# Threshold thickness of a polarisation cap for a hole-gas contact

## 1. Model: two planes, one level

Model system: metal on an undoped polar cap on a p-type wide-gap layer.

Conventions

- $z$ runs from the metal ($z=0$) down to the lower interface of the cap ($z=t$).
- $q>0$ is the elementary charge. The field $F$ is positive when it points towards $+z$.
- $V(0)=0$ at the metal. Hole energies are counted from the metal Fermi level; positive means that a hole costs energy.
- $\phi$ is the hole barrier at the metal, an energy.
- $\sigma>0$ is the magnitude of the negative bound sheet charge at $z=t$.
- $p$ is the hole sheet density, $\varepsilon$ the permittivity of the cap.

Premises

1. The cap holds no space charge between the two planes.
2. The holes sit in the plane $z=t$, in one level with $N$ states per area, each taking at most one hole. Spin is counted in $N$, and $N>2\sigma/q$.
3. The level lies at the valence edge of the cap: no confinement energy.
4. The layer below carries no net charge and no field.
5. The holes are in equilibrium with the metal.

Bound charge at the upper face of the cap lies on the metal plane. It changes the metal's free charge, but not the field in the cap, which Gauss's law at $z=t$ fixes.

## 2. Closed solution at zero temperature

**Field.** The sheet at $z=t$ carries $-\sigma+qp$, and the field below it is zero. Gauss's law gives

$$0-\varepsilon F=-\sigma+qp \quad\Rightarrow\quad F=\frac{\sigma-qp}{\varepsilon}.$$

**Level.** The potential at the interface is $V(t)=-Ft$. A hole there has the energy

$$E(p)=\phi-\frac{qt}{\varepsilon}(\sigma-qp).$$

The bound charge pulls the level down; each added hole pushes it up.

**Energy per area.** Adding holes one after another from the metal costs

$$\Omega(p)=\int_0^p E(p')\,dp'=\phi p-\frac{qt}{\varepsilon}\left(\sigma p-\frac{qp^2}{2}\right).$$

Since $\Omega''=q^2t/\varepsilon>0$, there is one minimum on $0\le p\le N$.

**Minimum.** The slope at $p=0$ is $E(0)=\phi-q\sigma t/\varepsilon$.

- $E(0)\ge 0$: the minimum is at $p=0$.
- $E(0)<0$: the minimum is where $E(p)=0$.

With

$$t_c=\frac{\varepsilon\phi}{q\sigma}$$

the result is

$$p=\begin{cases}0, & t\le t_c,\\[4pt] \dfrac{\sigma}{q}-\dfrac{\varepsilon\phi}{q^2t}=\dfrac{\sigma}{q}\left(1-\dfrac{t_c}{t}\right), & t>t_c.\end{cases}$$

Here $p<\sigma/q<N$, so the level never fills up.

**Energy at the minimum.** For $t>t_c$, insertion gives

$$\Omega_{\min}=-\frac{\phi\sigma}{q}\,\frac{(t/t_c-1)^2}{2t/t_c}.$$

It joins the value 0 below threshold with zero slope. The density starts continuously, with slope $dp/dt=\sigma/(qt_c)$ just above $t_c$.

**Field at the minimum.** Below threshold $F=\sigma/\varepsilon$, independent of $t$. Above threshold $F=\phi/(qt)$: the drop across the cap is pinned at $\phi/q$, and further thickness lowers the field.

## 3. Numbers

Assumed parameters of the model:

- bound charge $\sigma/q$: assumed 2 × 10¹³ cm$^{-2}$
- relative permittivity of the cap: assumed 10
- hole barrier $\phi$: assumed 1 eV
- level density $N$: assumed 10¹⁴ cm$^{-2}$

The threshold is $t_c=$ 2.76 nm. Four caps at zero temperature:

| $t$ (nm) | empty level $E(0)$ (eV) | $p$ (cm$^{-2}$) | $F$ (V/nm) | $\Omega_{\min}$ (eV/nm$^2$) |
|---|---|---|---|---|
| 2 | 0.276 | 0 | 0.362 | 0 |
| 4 | −0.448 | 6.18 × 10¹² | 0.250 | −0.0138 |
| 6 | −1.17 | 1.08 × 10¹³ | 0.167 | −0.0632 |
| 12 | −3.34 | 1.54 × 10¹³ | 0.0833 | −0.257 |

The first cap is below threshold: its empty level lies above the metal Fermi level. In the other three the empty level lies below it, and holes enter until the level has risen to zero.

## 4. Comparison with the general statement

Replace the one level by a set of at least $N$ hole states per area in the plane $z=t$. Let $\mu(p)\ge0$ be the energy of the highest filled state above the valence edge at the interface, and let it be continuous in $p$, so that the filling meets no energy gap. The electrostatics is unchanged. Equilibrium at zero temperature now requires $E(p)+\mu(p)=0$ for $p>0$, so

$$p=\frac{\sigma}{q}-\frac{\varepsilon\,[\phi+\mu(p)]}{q^2t}.$$

The general statement drops $\mu$:

$$p=\frac{\sigma}{q}-\frac{\varepsilon\phi}{q^2t},\qquad t>t_c=\frac{\varepsilon\phi}{q\sigma}.$$

In the one-level model $\mu=0$ at every filling $0<p<N$. The model therefore gives this statement without approximation. Three changes of premise show what each one does.

**Kinetic energy in the plane.** Take one parabolic band with two spin states and mass $m$. Counting states up to the Fermi wave number $k_F$ gives $p=k_F^2/(2\pi)$. With $\mu=\hbar^2k_F^2/(2m)$ this is

$$\mu=\frac{p}{g},\qquad g=\frac{m}{\pi\hbar^2}.$$

Solving the linear equation for $p$ gives, above threshold,

$$p=\frac{\sigma/q-\varepsilon\phi/(q^2t)}{1+\varepsilon/(q^2gt)}.$$

The numerator is the general statement, so $t_c$ stays. The denominator lowers the density. For an assumed mass of 1 electron mass and $t=$ 6 nm, $p$ falls from 1.08 × 10¹³ to 1.06 × 10¹³ cm$^{-2}$.

**Confinement energy.** If the lowest hole state lies a fixed energy $e_1$ above the valence edge, $\phi$ becomes $\phi+e_1$ in the one-level model. The threshold rises to $\varepsilon(\phi+e_1)/(q\sigma)$.

**Charge in the layer below.** Let that layer hold a fixed negative charge $-qN_d$ per area, with zero field beneath it. Gauss's law then gives $\varepsilon F=\sigma+qN_d-qp$. Hence $\sigma$ becomes $\sigma+qN_d$, and the threshold falls to $\varepsilon\phi/[q(\sigma+qN_d)]$.

## 5. The same model at finite temperature

Keep the one level and premises 1 to 5. Distributing $p$ holes over $N$ states gives the entropy per area

$$s=k_B\left[N\ln N-p\ln p-(N-p)\ln(N-p)\right].$$

Minimising $\Omega-Ts$ gives

$$E(p)=k_BT\ln\frac{N-p}{p}.$$

This cannot be solved for $p$ in elementary functions, but it is linear in $t$:

$$t(p)=\frac{\varepsilon}{q}\,\frac{\phi-k_BT\ln[(N-p)/p]}{\sigma-qp}.$$

**Limit.** At fixed $p$ with $0<p<\sigma/q$, letting $T\to0$ leaves $t=\varepsilon\phi/[q(\sigma-qp)]$. Solved for $p$, this is the zero-temperature result.

**Sign of the thermal change.** Suppose $p\ge\sigma/q$. Then $E\ge\phi$, and the filling condition allows at most $N/(1+e^{\phi/k_BT})$ holes. For the parameters used here, this is below $\sigma/q$, a contradiction. So $p<\sigma/q<N/2$, the logarithm is positive and $E>0$. Rewriting the level equation,

$$p=\frac{\sigma}{q}-\frac{\varepsilon(\phi-E)}{q^2t},$$

which exceeds the zero-temperature density. The sharp threshold becomes a smooth onset.

**At $t=t_c$.** Here $E=\phi\,qp/\sigma$, and the density follows from

$$\phi\,\frac{qp}{\sigma}=k_BT\ln\frac{N-p}{p}.$$

Values at 300 K:

| $t$ (nm) | $p$ at zero temperature (cm$^{-2}$) | $p$ at 300 K (cm$^{-2}$) |
|---|---|---|
| 2 | 0 | 2.28 × 10⁹ |
| 2.76 | 0 | 2.01 × 10¹² |
| 6 | 1.08 × 10¹³ | 1.13 × 10¹³ |

The statement that holes appear above $t_c$ and not below it thus belongs to zero temperature.

The zero-temperature density has a kink at $t_c$, which is rounded off at 300 K. Both curves show $p$ against the cap thickness $t$, with $\sigma/q=$ 2 × 10¹³ cm$^{-2}$, $N=$ 10¹⁴ cm$^{-2}$, $\phi=$ 1 eV and a relative permittivity of 10 held fixed. Above $t_c$ they draw closer together as the cap gets thicker.

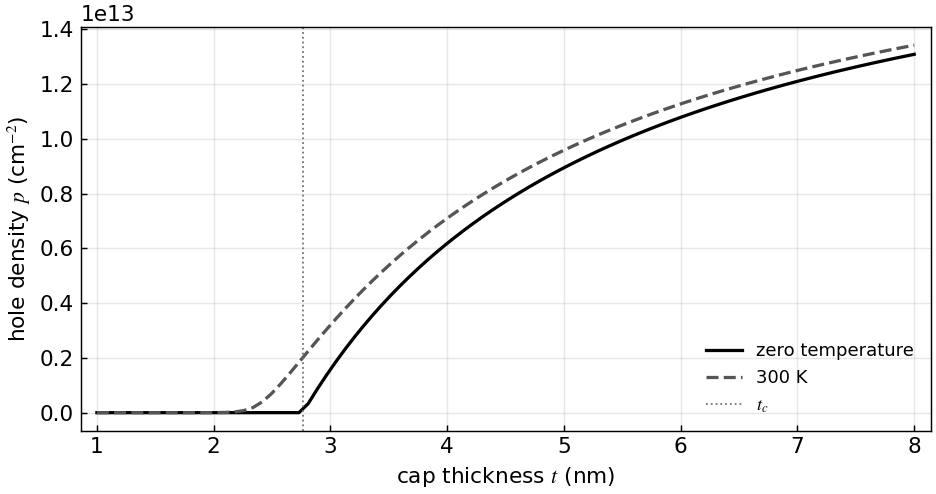

## 6. Reading the threshold from two caps

Multiply the zero-temperature result for $t>t_c$ by $t$:

$$p\,t=\frac{\sigma}{q}\,(t-t_c).$$

For caps with $t>t_c$ and equal $\sigma$, $\phi$ and $\varepsilon$, the product $pt$ lies on a straight line in $t$. The line has the slope $\sigma/q$ and meets the $t$ axis at $t_c$.

**Exercise.** Two caps have made-up densities of 9 × 10¹² cm$^{-2}$ at 5 nm and 1.45 × 10¹³ cm$^{-2}$ at 10 nm. Find $\sigma/q$, $t_c$ and $\phi$ from the zero-temperature model, with the relative permittivity assumed above.

**Solution.** The slope between the two points is

$$\frac{\sigma}{q}=\frac{p_bt_b-p_at_a}{t_b-t_a},$$

which gives 2.00 × 10¹³ cm$^{-2}$. The intercept $t_c=t_a-p_at_a/(\sigma/q)$ is 2.75 nm. The barrier $\phi=q\sigma t_c/\varepsilon$ is 0.995 eV.